\section*{Compound parabolic concentrator for a far-infrared bolometer: solution key}

\subsection*{Question}

A hollow mirror trough has an exit of half-width $a'$, which is to collect every ray that enters within an angle $\theta$ of the symmetry axis, with $0<\theta<\pi/2$.

\begin{enumerate}
\item[(a)] Use the edge-ray condition to find the mirror profile and its focal length. \hfill (5 marks)
\item[(b)] Find the entrance half-width $a$ and the length $L$. \hfill (5 marks)
\item[(c)] Show that every ray entering within $\theta$ leaves through the exit. \hfill (7 marks)
\item[(d)] Show that no trough with the same acceptance has a larger ratio $C=a/a'$. \hfill (4 marks)
\item[(e)] The profile is rotated about its axis to form a Winston cone whose exit is filled by the absorber of a bolometer. The exit radius is 2.0 mm and $\theta=10^\circ$. Find the dimensions of the cone, follow one ray through it, and bound the power received from a thermal source. \hfill (4 marks)
\end{enumerate}

\subsection*{Premises and conventions}

\begin{enumerate}
\item Geometrical optics holds. The mirrors are lossless and specular, and the refractive index is 1 everywhere.
\item In parts (a) to (d) all rays lie in the plane of the cross-section.
\item The $z$ axis is the symmetry axis and points from the exit towards the source. The exit joins the rims $E_-=(-a',0)$ and $E_+=(a',0)$. The entrance joins $A_-=(-a,L)$ and $A_+=(a,L)$.
\item A ray travelling down the trough has the direction $(\sin\alpha,-\cos\alpha)$. Positive $\alpha$ means motion to the right. The accepted rays have $|\alpha|\le\theta$, and the edge rays have $\alpha=\pm\theta$.
\item The edge-ray condition is the design rule: the right mirror starts at $E_+$ and sends every ray with $\alpha=\theta$ that strikes it to the opposite rim $E_-$. The left mirror is its mirror image.
\item Isolated rays that meet a rim have zero measure and are left out of the count of transmitted rays.
\end{enumerate}

\subsection*{(a) The profile}

Let $X$ be a point of the right mirror, $r$ its distance from $E_-$, and $\mathbf u$ the unit vector from $E_-$ to $X$. Let $\mathbf d=(\sin\theta,-\cos\theta)$ be the edge-ray direction and $\mathbf t$ the unit tangent of the mirror. The reflected ray must have the direction $-\mathbf u$. Reflection preserves the tangential component of the direction, so
\begin{equation}
\mathbf d\cdot\mathbf t=-\mathbf u\cdot\mathbf t .
\end{equation}
When $X$ moves by $ds$ along the mirror, $r$ changes by $\mathbf u\cdot\mathbf t\,ds$ and $\mathbf d\cdot X$ changes by $\mathbf d\cdot\mathbf t\,ds$. The sum $r+\mathbf d\cdot X$ is therefore constant along the mirror.

Let $\varphi$ be the angle between $\mathbf u$ and the direction $-\mathbf d$, which points back towards the source. Since $X=E_-+r\mathbf u$ and $\mathbf d\cdot\mathbf u=-\cos\varphi$, the constant sum gives
\begin{equation}
r(1-\cos\varphi)=2f,\qquad\text{or}\qquad r=\frac{f}{\sin^2(\varphi/2)} .
\label{eq:parabola}
\end{equation}
This is a parabola with focus $E_-$ and its axis along $\mathbf d$. At its vertex $\varphi=\pi$ and $r=f$, so $f$ is the focal length.

The direction $-\mathbf d$ is tilted by $\theta$ to the left of the $z$ axis. Hence $\mathbf u$ is tilted by $\varphi-\theta$ to the right of it, and
\begin{equation}
x=r\sin(\varphi-\theta)-a',\qquad z=r\cos(\varphi-\theta).
\label{eq:coords}
\end{equation}
At $E_+$ the distance is $r=2a'$ and $\mathbf u$ is horizontal, so $\varphi=\pi/2+\theta$ and $\cos\varphi=-\sin\theta$. Equation \eqref{eq:parabola} then gives
\begin{equation}
\boxed{f=a'(1+\sin\theta)} .
\label{eq:focal}
\end{equation}

\subsection*{(b) Entrance and length}

Equation \eqref{eq:parabola} gives $dr/d\varphi=-r\cot(\varphi/2)$. Differentiating \eqref{eq:coords} and combining the trigonometric terms gives
\begin{equation}
\frac{dx}{d\varphi}=-\frac{r\sin\delta}{\sin(\varphi/2)},\qquad
\frac{dz}{d\varphi}=-\frac{r\cos\delta}{\sin(\varphi/2)},\qquad
\delta=\frac{\varphi}{2}-\theta .
\label{eq:tangent}
\end{equation}
Followed upwards, the mirror is thus inclined outwards by $\delta$ from the $z$ axis. At the exit $\delta=\pi/4-\theta/2$, which is positive. As $\varphi$ falls, $z$ rises and $\delta$ falls, until $\delta=0$ at $\varphi=2\theta$. Beyond that point $\delta$ is negative and the mirror would turn inwards. The profile is ended there, at its greatest width.

At $\varphi=2\theta$, equations \eqref{eq:parabola} and \eqref{eq:focal} give
\begin{equation}
r=\frac{a'(1+\sin\theta)}{\sin^2\theta}.
\end{equation}
Here $\varphi-\theta=\theta$, so \eqref{eq:coords} yields
\begin{equation}
a=r\sin\theta-a'=\frac{a'(1+\sin\theta)}{\sin\theta}-a',
\qquad\text{hence}\qquad
\boxed{a=\frac{a'}{\sin\theta}} .
\label{eq:a}
\end{equation}
The height of the same point is $L=r\cos\theta$. Since $r\sin\theta=a+a'$,
\begin{equation}
\boxed{L=\frac{a+a'}{\tan\theta}} .
\label{eq:L}
\end{equation}

\subsection*{(c) Transmission of all accepted rays}

\textbf{Shape of the interior.} Write the right mirror as $x=X(z)$. Its slope is $dX/dz=\tan\delta$, which falls strictly as $z$ rises. Hence $X(z)$ is strictly concave, and the region $K$ given by $0\le z\le L$ and $|x|\le X(z)$ is convex. A straight segment between two points of $K$ therefore stays inside $K$.

\textbf{First reflection.} Let a ray with $|\alpha|\le\theta$ enter between the rims. It moves downwards, so it leaves $K$ through the exit or meets a mirror. By symmetry take the right mirror, at a point with parameters $\varphi$ and $\delta$. The angle between ray and mirror is
\begin{equation}
\beta=\alpha+\delta,\qquad 0<\beta\le\theta+\delta=\frac{\varphi}{2}.
\label{eq:beta}
\end{equation}
The lower bound holds because the ray arrives from another point of $K$, whereas a tangent line touches the strictly curved mirror of the convex region at one point. The upper bound follows from $\alpha\le\theta$.

The downward tangent has the direction angle $-\delta$. Reflection about it changes $\alpha$ into
\begin{equation}
\alpha_{\rm out}=-2\delta-\alpha=-\delta-\beta,\qquad
-(\varphi-\theta)\le\alpha_{\rm out}<-\delta .
\label{eq:out}
\end{equation}
The lower limit is the direction from the mirror point to $E_-$, and an edge ray with $\alpha=\theta$ attains it. Since $\varphi-\theta<\pi/2$ above the exit, the reflected ray still travels downwards. It runs along the segment to $E_-$ or to the right of it. The part of $K$ on that side is bounded by the exit and the lower part of the right mirror. The ray thus reaches the exit or strikes the right mirror again, lower down.

In the second case its new incident angle is negative, so it is still at most $\theta$. Equations \eqref{eq:beta} and \eqref{eq:out} apply again, and the same alternative follows at each further reflection. The ray can neither turn back nor cross to the left mirror. It remains to show that the number of reflections is finite.

\textbf{Finite number of reflections.} Number successive reflections by $n=0,1,2,\dots$ and consider the straight path from reflection $n$ to reflection $n+1$. Let $\ell$ be the distance of its line from the focus $E_-$, and $\gamma$ its angle to $\mathbf d$. Evaluated at its starting point and at its end point, these are
\begin{align}
\ell&=r_n\sin\!\left(\tfrac{\varphi_n}{2}-\beta_n\right)
=r_{n+1}\sin\!\left(\tfrac{\varphi_{n+1}}{2}+\beta_{n+1}\right),\\
\gamma&=\tfrac{\varphi_n}{2}+\beta_n
=\tfrac{\varphi_{n+1}}{2}-\beta_{n+1}.
\label{eq:gamma}
\end{align}
Form $\ell\sin\gamma$ at both ends and use
\begin{equation}
\sin(A+B)\sin(A-B)=\sin^2A-\sin^2B .
\end{equation}
Because $r\sin^2(\varphi/2)=f$ at every mirror point, the result is
\begin{equation}
f-r_n\sin^2\beta_n=f-r_{n+1}\sin^2\beta_{n+1}.
\end{equation}
The quantity
\begin{equation}
\kappa=r_n\sin^2\beta_n
\label{eq:invariant}
\end{equation}
is therefore the same at every reflection, and it is positive because $\beta_0>0$. The distance $r$ is largest at $A_+$, where $r=r_{\max}$. Every $\beta_n$ is at most $\varphi_n/2<\pi/2$, so
\begin{equation}
\beta_n\ge\beta_{\min}=\arcsin\sqrt{\kappa/r_{\max}}>0 .
\end{equation}
Equation \eqref{eq:gamma}, with $\delta=\varphi/2-\theta$, also gives
\begin{equation}
\delta_{n+1}-\delta_n=\beta_n+\beta_{n+1}\ge2\beta_{\min}.
\end{equation}
Each further reflection thus raises $\delta$ by at least $2\beta_{\min}$, while $\delta$ cannot exceed $\pi/4-\theta/2$. The number of reflections is finite, and the ray leaves through the exit. Every ray accepted by the design angle is transmitted.

\subsection*{(d) The bound on concentration}

For rays in a plane, in a medium of index 1 and with lossless specular reflection, Liouville's theorem states that the étendue element $dx\,d(\sin\alpha)$ is conserved. Ray paths are reversible, so distinct entering rays remain distinct on leaving.

Consider any trough that transmits all rays within $\pm\theta$ from an entrance of width $2a$ to an exit of width $2a'$. The entering étendue is
\begin{equation}
U_{\rm in}=\int_{-a}^{a}dx\int_{-\theta}^{\theta}\cos\alpha\,d\alpha=4a\sin\theta .
\end{equation}
At the exit $\sin\alpha$ lies between $-1$ and 1, so the available étendue is
\begin{equation}
U_{\rm out}=2a'\times2=4a' .
\end{equation}
Conservation requires $U_{\rm in}\le U_{\rm out}$, and therefore
\begin{equation}
C=\frac{a}{a'}\le\frac{1}{\sin\theta}.
\end{equation}
The compound parabolic trough transmits all these rays by part (c), and its width ratio follows from \eqref{eq:a}:
\begin{equation}
\boxed{C=\frac{1}{\sin\theta}} .
\label{eq:C}
\end{equation}
It attains the bound and is ideal in this sense. The accepted rays then fill the whole étendue of the exit. Rays entering outside $\pm\theta$ can consequently leave through the exit in a set of zero measure at most.

\subsection*{(e) Numerical illustration: the bolometer cone}

\textbf{What carries over to the cone.} The normal of the rotated mirror lies in the plane through the axis and the mirror point. A ray in such a meridional plane stays in it, so part (c) applies to all meridional rays. Part (c) makes no statement about skew rays, and the power is therefore bounded from above.

\textbf{Dimensions.} With $a'=2.0$ mm and $\theta=10^\circ$, equations \eqref{eq:focal}, \eqref{eq:a} and \eqref{eq:L} give
\begin{equation}
f=2.35\ \mathrm{mm},\qquad
a=11.5\ \mathrm{mm},\qquad
L=76.7\ \mathrm{mm}.
\end{equation}
The ratio of the radii is $a/a'=5.76$, and the ratio of entrance area to exit area is $(a/a')^2=33.2$.

\textbf{One meridional ray.} Let a ray enter parallel to the axis at $x=6.0$ mm, so $\alpha=0$. Setting $x$ in \eqref{eq:coords} equal to this value gives $\varphi=53.3^\circ$ and a mirror point at height $z=8.49$ mm. There $\delta=16.7^\circ$. By \eqref{eq:out} the reflected ray has $\alpha_{\rm out}=-2\delta$, and it reaches the exit plane at
\begin{equation}
x_{\rm exit}=x-z\tan(2\delta)=0.423\ \mathrm{mm}.
\end{equation}
This lies inside the exit radius. The segment from the mirror point to the exit stays in the convex region $K$, so the ray reaches the absorber after one reflection.

The edge ray that strikes the mirror at the same point as this ray ends on the opposite rim, at $x=-a'$, whereas the ray with $\alpha=0$ lands inside the exit. The plot shows the right mirror and both rays in the meridional plane against the height $z$, for $a'=2.0$ mm and $\theta=10^\circ$. The rays travel from right to left, and the transverse scale is stretched, so angles are not true to scale.

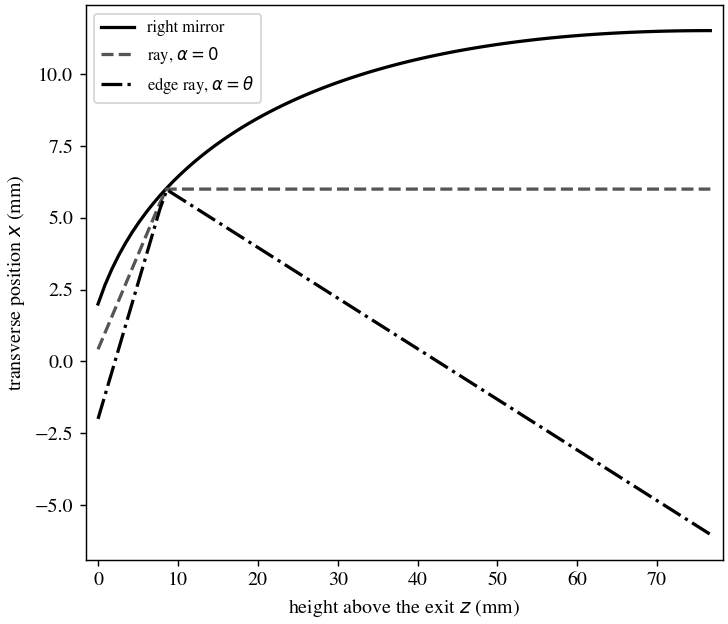

\textbf{Power from a thermal source.} Let a black body at $T=300$ K fill the directions within $\theta$ of the axis, with no radiation from other directions. An ideal filter passes wavelengths from $\lambda_1=0.1$ mm to $\lambda_2=0.2$ mm. With $y=hc/(\lambda k_{\rm B}T)$, Planck's law for both polarisations gives the radiance in the band,
\begin{equation}
B=\frac{2(k_{\rm B}T)^4}{h^3c^2}\int_{y_2}^{y_1}\frac{y^3\,dy}{e^y-1},
\qquad y_i=\frac{hc}{\lambda_i k_{\rm B}T},
\end{equation}
which evaluates to $B=0.594\ \mathrm{W\,m^{-2}\,sr^{-1}}$. The power entering the cone is
\begin{equation}
P_{\rm in}=B\,\pi a^2\,2\pi\int_0^\theta\sin\alpha\cos\alpha\,d\alpha
=\pi^2a^2B\sin^2\theta=\pi^2a'^2B ,
\end{equation}
where the last step uses \eqref{eq:a}. The passive cone cannot deliver more power from the source than enters it, so the power received by the bolometer obeys
\begin{equation}
P\le\pi^2a'^2B=23.4\ \mu\mathrm{W}.
\end{equation}